# Why is the second virial coefficient of hard convex bodies fixed by volume, area and mean radius?

## Question

For hard spheres of volume $V$ I can derive $B_2=4\mathit{V}$, because the centre of one sphere is kept out of a ball of twice the radius around the other. For nonspherical molecules the excluded region changes with the relative orientation, and I do not see how to average it.

The Isihara–Hadwiger theorem is supposed to give this average for any two hard convex bodies in terms of their volumes, their surface areas and a "mean radius of curvature". How is it derived, and where does convexity come in? How do I get a number out of it, say for the process gas carbon dioxide treated as a prolate body?

## Answer

For two hard convex bodies with volumes $V_i$, surface areas $S_i$ and mean radii of curvature $R_i$, the theorem reads

$$B_{12}=\tfrac12\left(V_1+V_2+R_1S_2+R_2S_1\right).$$

The proof writes $B_{12}$ as half an excluded volume, expresses that volume as an integral over the directions of the surface normal, and shows that the orientational average splits the integral into products of one-body quantities.

### 1. Premises and conventions

1. The molecules are rigid and obey classical statistical mechanics. A molecule of species $i$ occupies a closed, bounded, convex set $K_i$ with interior points. Convex means that the segment joining any two points of the set lies in the set.
2. The potential energy is a sum of pair terms. A pair term $\phi_{ij}$ is infinite if the two bodies overlap and zero otherwise.
3. There is no external field, and the gas is homogeneous and isotropic, so all orientations of a single molecule have equal weight.
4. The container volume $\mathcal V$ is taken to infinity, and the pressure is expanded about zero density. We seek the coefficient of second order.

Each body carries a reference point in its interior. Its placement is given by the position of that point and a rotation $\omega$ about it. An overbar denotes the average over rotations with the invariant measure, normalised to one. Angle brackets denote the average over the directions of a unit vector $\mathbf u$:

$$\langle F\rangle=\frac1{4\pi}\int F(\mathbf u)\,d\Omega .$$

Until section 7, I also assume that the surfaces are smooth and that both principal radii of curvature are positive and finite at every point. Section 7 removes this restriction.

### 2. The virial coefficient is half the mean excluded volume

Define the Mayer function $f_{ij}=e^{-\phi_{ij}/k_BT}-1$. By premise 2 it equals $-1$ when the bodies overlap and $0$ otherwise, at any temperature.

In the grand partition function, the integrals over linear and angular momenta give a temperature-dependent factor for each molecule and leave the invariant measure for its orientation. Absorb these factors into activities $z_i$, normalised so that $z_i$ approaches the number density $n_i$ in the dilute limit. The terms with zero, one and two molecules are

$$\Xi=1+\mathcal V\sum_i z_i+\frac12\sum_{i,j}z_iz_j\iint\left(1+\overline{f_{ij}}\right)d^3r_1\,d^3r_2+O(z^3).$$

On taking the logarithm, the part of the pair term proportional to $\mathcal V^2$ cancels against $-\tfrac12(\mathcal V\sum_i z_i)^2$. In the remainder, $f_{ij}$ depends on the positions through the separation $\mathbf r$ and has finite range, so one position integral gives a factor $\mathcal V$ in the limit of premise 4. With $p\mathcal V=k_BT\ln\Xi$,

$$\frac p{k_BT}=\sum_i z_i-\sum_{i,j}B_{ij}z_iz_j+O(z^3),\qquad B_{ij}=-\frac12\int\overline{f_{ij}}\;d^3r .$$

The densities follow from $n_i=z_i\,\partial(p/k_BT)/\partial z_i$, which gives $n_i=z_i-2z_i\sum_jB_{ij}z_j+O(z^3)$. The inverse relation is $z_i=n_i+2n_i\sum_jB_{ij}n_j+O(n^3)$, and substituting it yields the virial expansion

$$\frac p{k_BT}=\sum_i n_i+\sum_{i,j}B_{ij}n_in_j+O(n^3).\tag{1}$$

For a pure gas the single coefficient $B_{11}$ is written $B_2$.

Rotating both molecules together with their separation vector leaves $f_{12}$ unchanged. We may therefore hold body 1 fixed and average over the rotation $\omega$ of body 2. At fixed $\omega$, the integral of $-f_{12}$ is the volume $V_{\rm ex}(\omega)$ of the set of separations at which the bodies overlap. Hence

$$B_{12}=\tfrac12\,\overline{V_{\rm ex}}.\tag{2}$$

This coefficient is positive and independent of temperature.

### 3. The excluded region is a Minkowski sum

Put the reference point of body 1 at the origin and that of body 2 at $\mathbf r$. They overlap if and only if some point $\mathbf x$ of $K_1$ and some point $\mathbf y$ of $K_2$ satisfy $\mathbf x=\mathbf r+\omega\mathbf y$, that is, $\mathbf r=\mathbf x+\omega(-\mathbf y)$.

The Minkowski sum $K+K'$ of two sets is the set of all sums of a point of $K$ and a point of $K'$. The excluded region is therefore

$$K_{\rm ex}=K_1+\omega K_2^*,\tag{3}$$

where $K_2^*$ is body 2 inverted through its reference point. A Minkowski sum of convex sets is convex, because a weighted mean of two of its points can be formed in each summand separately.

Inversion preserves distances, so $K_2^*$ has the same volume and area as $K_2$, and the same radii of curvature at corresponding points. Below, local quantities with index 2 refer to $K_2^*$. No symmetry of either body is assumed.

### 4. Describing a convex body by its normals

Convexity enters here. On a smooth convex surface with positive curvature, each unit vector $\mathbf u$ is the outward normal at one and only one point $\mathbf x(\mathbf u)$, namely the point of the body that lies farthest in the direction $\mathbf u$. The unit sphere of normals can thus serve as the coordinate domain for every such body.

The **support function** is the distance from the reference point to the tangent plane with normal $\mathbf u$:

$$h(\mathbf u)=\max_{\mathbf x\in K}\,\mathbf x\cdot\mathbf u=\mathbf x(\mathbf u)\cdot\mathbf u .$$

A small change $d\mathbf u$ of the normal moves the surface point by $d\mathbf x=Q\,d\mathbf u$. Both vectors lie in the plane perpendicular to $\mathbf u$, so $Q$ is a $2\times2$ matrix. It is the inverse of the shape operator of the surface. It is therefore symmetric, and its eigenvalues are the principal radii of curvature $a$ and $b$. Define

$$m=\tfrac12\operatorname{tr}Q=\tfrac12(a+b),\qquad g=\det Q=ab .$$

Since $\det Q$ is the Jacobian of the map from the sphere to the surface, the area element is $dS=g\,d\Omega$. The divergence theorem, with $\nabla\cdot\mathbf x=3$, gives $V=\tfrac13\oint\mathbf x\cdot\mathbf u\,dS$. Thus

$$S=4\pi\langle g\rangle,\qquad V=\frac{4\pi}3\langle hg\rangle .\tag{4}$$

The **mean radius of curvature** is defined as the average of $m$ over normal directions. By $dS=ab\,d\Omega$, it is also the surface integral of the mean curvature divided by $4\pi$:

$$R=\langle m\rangle=\frac1{4\pi}\oint\frac12\left(\frac1a+\frac1b\right)dS .\tag{5}$$

Now consider a Minkowski sum. To maximise $(\mathbf x_1+\mathbf x_2)\cdot\mathbf u$, we maximise each term separately. The surface point of the sum with normal $\mathbf u$ is therefore $\mathbf x_1(\mathbf u)+\mathbf x_2(\mathbf u)$. Projecting this on $\mathbf u$, and differentiating it with respect to $\mathbf u$, gives

$$h=h_1+h_2,\qquad Q=Q_1+Q_2 .\tag{6}$$

A sum of positive definite matrices is positive definite, so the sum again has positive, finite radii of curvature, and (4) applies to it.

### 5. Two identities from the parallel body

The orientational average will contain $\langle h\rangle$ and $\langle hm\rangle$. We can find both by computing one volume in two ways.

Add a ball of radius $\rho$ to $K$. The result is the parallel body, made up of all points within a distance $\rho$ of $K$. The ball has support function $\rho$ and matrix $\rho\mathbb 1$. By (6), $h$ becomes $h+\rho$, and $g$ becomes

$$(a+\rho)(b+\rho)=g+2m\rho+\rho^2 .$$

First, the volume formula in (4) gives

$$V(\rho)=\frac{4\pi}3\left\langle(h+\rho)(g+2m\rho+\rho^2)\right\rangle,$$

which multiplies out to

$$V(\rho)=V+\frac{4\pi}3\Big[\big(\langle g\rangle+2\langle hm\rangle\big)\rho+\big(\langle h\rangle+2\langle m\rangle\big)\rho^2+\rho^3\Big].$$

Second, increasing $\rho$ by $d\rho$ moves each surface point a distance $d\rho$ along its normal. The derivative $dV/d\rho$ therefore equals the area of the parallel body, which by (4) and (5) is $S+8\pi R\rho+4\pi\rho^2$. Integration from zero gives Steiner's formula,

$$V(\rho)=V+S\rho+4\pi R\rho^2+\frac{4\pi}3\rho^3 .\tag{7}$$

The two polynomials agree for all $\rho\ge0$, so their coefficients agree. The linear terms give $\langle g\rangle+2\langle hm\rangle=3\langle g\rangle$, and the quadratic terms give $\langle h\rangle+2\langle m\rangle=3\langle m\rangle$. Hence

$$\langle hm\rangle=\frac S{4\pi},\qquad\langle h\rangle=R .\tag{8}$$

The distance between the two tangent planes perpendicular to $\mathbf u$ is $h(\mathbf u)+h(-\mathbf u)$. The second identity thus says that $R$ is half the mean width of the body.

### 6. The average over orientations

Apply (4) and (6) to the excluded region (3):

$$V_{\rm ex}(\omega)=\frac13\int(h_1+h_2)\det(Q_1+Q_2)\,d\Omega .\tag{9}$$

Here $h_2$ and $Q_2$ belong to the rotated body $\omega K_2^*$. The integrand is continuous and both integration domains are compact, so we may average over $\omega$ first, at fixed $\mathbf u$.

Describe $\omega$ by Euler angles whose polar axis is $\mathbf u$. Two of the angles fix $\mathbf u'=\omega^{-1}\mathbf u$, the direction of the normal as seen in the frame of body 2. The third is an angle $\psi$ of twist about $\mathbf u$. The normalised invariant measure is

$$d\omega=\frac{d\Omega'}{4\pi}\,\frac{d\psi}{2\pi}.$$

So $\mathbf u'$ is uniform on the sphere, $\psi$ is uniform on the circle, and they are independent of each other and of $\mathbf u$. The values $h_2$, $a_2$ and $b_2$ are fixed by $\mathbf u'$. The twist turns the principal directions of body 2 within the tangent plane.

**The twist.** Use the principal directions of body 1 as axes, and measure $\psi$ from the position in which the two sets of principal directions coincide. Then $Q_1=\operatorname{diag}(a_1,b_1)$ and

$$Q_2=\begin{pmatrix}a_2\cos^2\psi+b_2\sin^2\psi&(a_2-b_2)\sin\psi\cos\psi\\(a_2-b_2)\sin\psi\cos\psi&a_2\sin^2\psi+b_2\cos^2\psi\end{pmatrix}.$$

The determinant of the sum is

$$\det(Q_1+Q_2)=a_1b_1+a_2b_2+(a_1a_2+b_1b_2)\sin^2\psi+(a_1b_2+b_1a_2)\cos^2\psi .$$

Both $\sin^2\psi$ and $\cos^2\psi$ average to $\tfrac12$. The mixed terms then combine into $\tfrac12(a_1+b_1)(a_2+b_2)$, so

$$\int_0^{2\pi}\det(Q_1+Q_2)\,\frac{d\psi}{2\pi}=g_1+g_2+2m_1m_2 .\tag{10}$$

**The two directions.** It remains to average $(h_1+h_2)(g_1+g_2+2m_1m_2)$ over $\mathbf u$ and $\mathbf u'$. Quantities with index 1 depend on $\mathbf u$, and those with index 2 depend on $\mathbf u'$. Each of the six terms therefore factorises:

$$\begin{aligned}\overline{V_{\rm ex}}=\frac{4\pi}3\Big[&\langle h_1g_1\rangle+\langle h_2g_2\rangle+\langle h_1\rangle\langle g_2\rangle+\langle h_2\rangle\langle g_1\rangle\\&+2\langle h_1m_1\rangle\langle m_2\rangle+2\langle h_2m_2\rangle\langle m_1\rangle\Big].\end{aligned}$$

Equations (4), (5) and (8) supply every average here. Including the prefactor, the first two terms give $V_1+V_2$. The next two give $\tfrac13(R_1S_2+R_2S_1)$, and the last two give $\tfrac23(S_1R_2+S_2R_1)$. Their sum is

$$\overline{V_{\rm ex}}=V_1+V_2+R_1S_2+R_2S_1 .$$

With (2), this is the **Isihara–Hadwiger theorem**:

$$\boxed{B_{12}=\tfrac12\left(V_1+V_2+R_1S_2+R_2S_1\right)}\tag{11}$$

For identical bodies it becomes

$$\boxed{B_2=V+RS=V(1+3\alpha),\qquad\alpha=\frac{RS}{3\mathit{V}}}\tag{12}$$

The shape factor $\alpha$ is dimensionless and unchanged by a uniform scaling of the body. A sphere of radius $r$ has $R=r$ and $S=4\pi r^2$, so $\alpha=1$ and $B_2=4\mathit{V}$, which is the result in your question.

### 7. Edges, corners and flat parts

The support function exists for every convex body, so for a general one we take $R=\langle h\rangle$ as the definition. By (8), this agrees with (5) in the smooth case.

Two standard theorems of convex geometry now apply. Every convex body is a limit of smooth bodies of positive curvature, in the sense that the support functions converge uniformly. Volume and surface area are continuous under this convergence. The average $\langle h\rangle$ is continuous as well, so the right side of (11) converges along such a sequence.

Support functions add, so the excluded regions converge for each $\omega$, and their volumes converge with them. All these regions lie inside one fixed ball. By dominated convergence, the average $\overline{V_{\rm ex}}$ converges too. Equations (11) and (12) therefore hold for all bodies that satisfy premise 1. Steiner's formula (7) extends by the same limit.

### 8. The sphere gives the least value at fixed volume

The Brunn–Minkowski inequality for convex bodies states that

$$\operatorname{vol}(K+K')^{1/3}\ge\operatorname{vol}(K)^{1/3}+\operatorname{vol}(K')^{1/3}.$$

Let $r_V$ be the radius of the sphere with the same volume as $K$, so that $V=4\pi r_V^3/3$. Take $K'$ to be a ball of radius $\rho$. Cubing the inequality and using (7) gives

$$V+S\rho+4\pi R\rho^2+\frac{4\pi}3\rho^3\ge\frac{4\pi}3(r_V+\rho)^3 .$$

The constant and cubic terms cancel. After division by $\rho$,

$$S+4\pi R\rho\ge4\pi r_V^2+4\pi r_V\rho\qquad\text{for all }\rho>0 .$$

Letting $\rho\to0$ gives $S\ge4\pi r_V^2$. Dividing by $\rho$ and letting $\rho\to\infty$ gives $R\ge r_V$. The product of these inequalities is $RS\ge4\pi r_V^3=3\mathit{V}$, so

$$\alpha\ge1,\qquad B_2\ge4\mathit{V} .\tag{13}$$

### 9. Spherocylinders and the Onsager limit

A spherocylinder is a cylinder of length $L$ and diameter $D$ closed by two hemispheres, so its total length is $L+D$. It is the Minkowski sum of a segment of length $L$ and a ball of radius $D/2$. With $\theta$ the angle between $\mathbf u$ and the axis, and the reference point at the centre, the support function is

$$h=\frac L2|\cos\theta|+\frac D2 .$$

Since $\langle|\cos\theta|\rangle=\tfrac12$, and since the cylinder and the caps contribute additively to area and volume,

$$R=\frac L4+\frac D2,\qquad S=\pi DL+\pi D^2,\qquad V=\frac\pi4D^2L+\frac\pi6D^3 .\tag{14}$$

The product is $RS=\tfrac\pi4L^2D+\tfrac{3\pi}4LD^2+\tfrac\pi2D^3$. Equation (12) then gives

$$B_2=\frac\pi4L^2D+\pi LD^2+\frac{2\pi}3D^3=4\mathit{V}+\frac\pi4L^2D .\tag{15}$$

In terms of $x=L/D$, the shape factor is

$$\alpha=\frac{(x+1)(x+2)}{3x+2}=1+\frac{x^2}{3x+2},$$

in agreement with (13). Dividing (15) by its first term gives

$$\frac{B_2}{\pi L^2D/4}=1+\frac4x+\frac8{3x^2}.$$

As $L/D\to\infty$ this ratio tends to one, so $B_2$ is asymptotic to the Onsager value $\pi L^2D/4$.

**A check without the theorem.** Take two identical spherocylinders whose axes make an angle $\gamma$. The sum of their two segments is a rhombus of side $L$ and area $L^2\sin\gamma$. The sum of their two balls is a ball of radius $D$. By (3), the excluded region consists of all points within a distance $D$ of the rhombus, and it has three kinds of parts:

- A slab of thickness $2D$ covers the rhombus and has volume $2DL^2\sin\gamma$.
- Four half-cylinders of radius $D$ run along the edges and have total volume $2\pi D^2L$.
- Four spherical wedges sit at the corners. Their angles add up to $2\pi$, so together they make one ball of volume $4\pi D^3/3$.

The last two contributions add up to $8\mathit{V}$, so

$$V_{\rm ex}(\gamma)=8\mathit{V}+2DL^2\sin\gamma .\tag{16}$$

For random orientations, $\gamma$ has the probability density $\tfrac12\sin\gamma$ on $[0,\pi]$. The mean of $\sin\gamma$ is therefore $\tfrac12\int_0^\pi\sin^2\gamma\,d\gamma=\pi/4$. Equation (2) gives $B_2=4\mathit{V}+\pi L^2D/4$, which reproduces (15).

### 10. Carbon dioxide as a prolate body

Model the molecule as a hard spherocylinder with an assumed cylinder length $L$ of 2.4 Å and an assumed diameter $D$ of 3.0 Å. These are round model parameters. The numbers below belong to this model, which by premise 2 has no attractive forces, and they are not measured properties of the gas.

Equations (14) and (12) give:

| Quantity | Model value |
|---|---|
| Volume $V$ | 31.1 ų |
| Surface area $S$ | 50.9 Ų |
| Mean radius of curvature $R$ | 2.10 Å |
| Product $RS$ | 106.9 ų |
| Shape factor $\alpha$ | 1.145 |
| $B_2=V+RS$ | 138.0 ų |
| Molar coefficient $N_AB_2$ | 83.1 cm³/mol |

By (16), the excluded volume runs from 248.8 ų for parallel axes to 283.4 ų for perpendicular axes. Its orientational mean is 276.0 ų, which is twice the tabulated $B_2$.

A hard sphere of the same volume has the coefficient $4\mathit{V}$, equal to 124.4 ų. By (15), the elongation adds $\pi L^2D/4$, which is 13.6 ų, or 10.9 percent of the sphere value.

The plot below shows $B_2/V$ for a spherocylinder against the aspect ratio $L/D$, which alone determines it, together with the two terms of (15): the sphere value and the Onsager term. The carbon dioxide model, at $L/D$ = 0.80, lies in the range where the coefficient stays close to that of a sphere of the same volume. For long rods the Onsager term dominates, and $B_2/V$ grows in proportion to $L/D$.

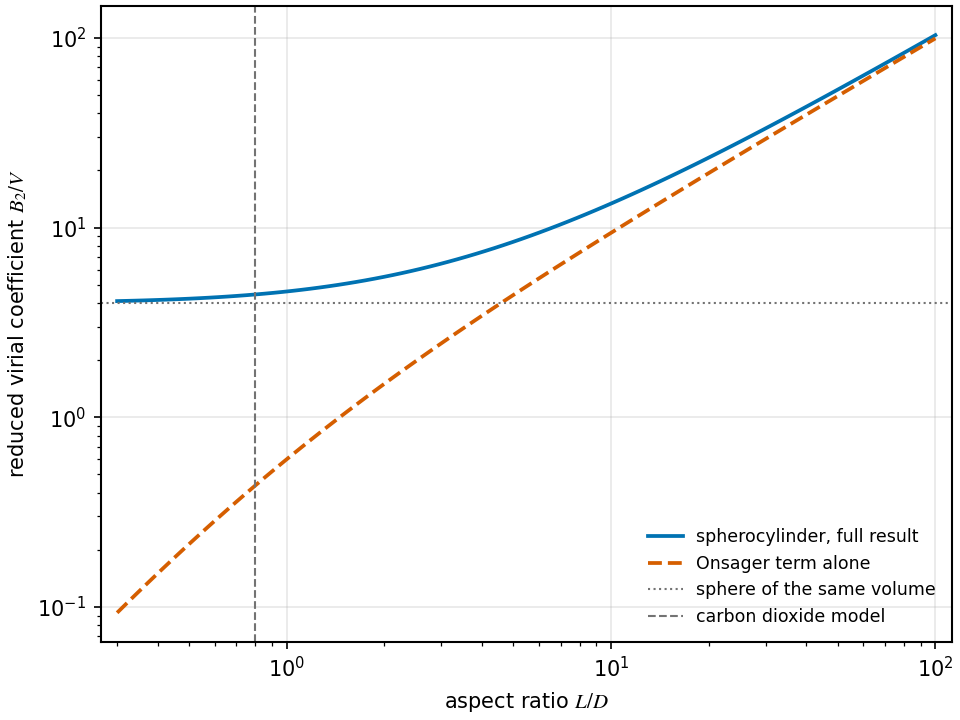

At a number density $n$ of 2.5 × 10²⁰ cm⁻³, the term $B_2n$ in the expansion $p/(nk_BT)=1+B_2n+O(n^2)$ from (1) is 0.0345 for the prolate model, against 0.0311 for spheres of the same volume.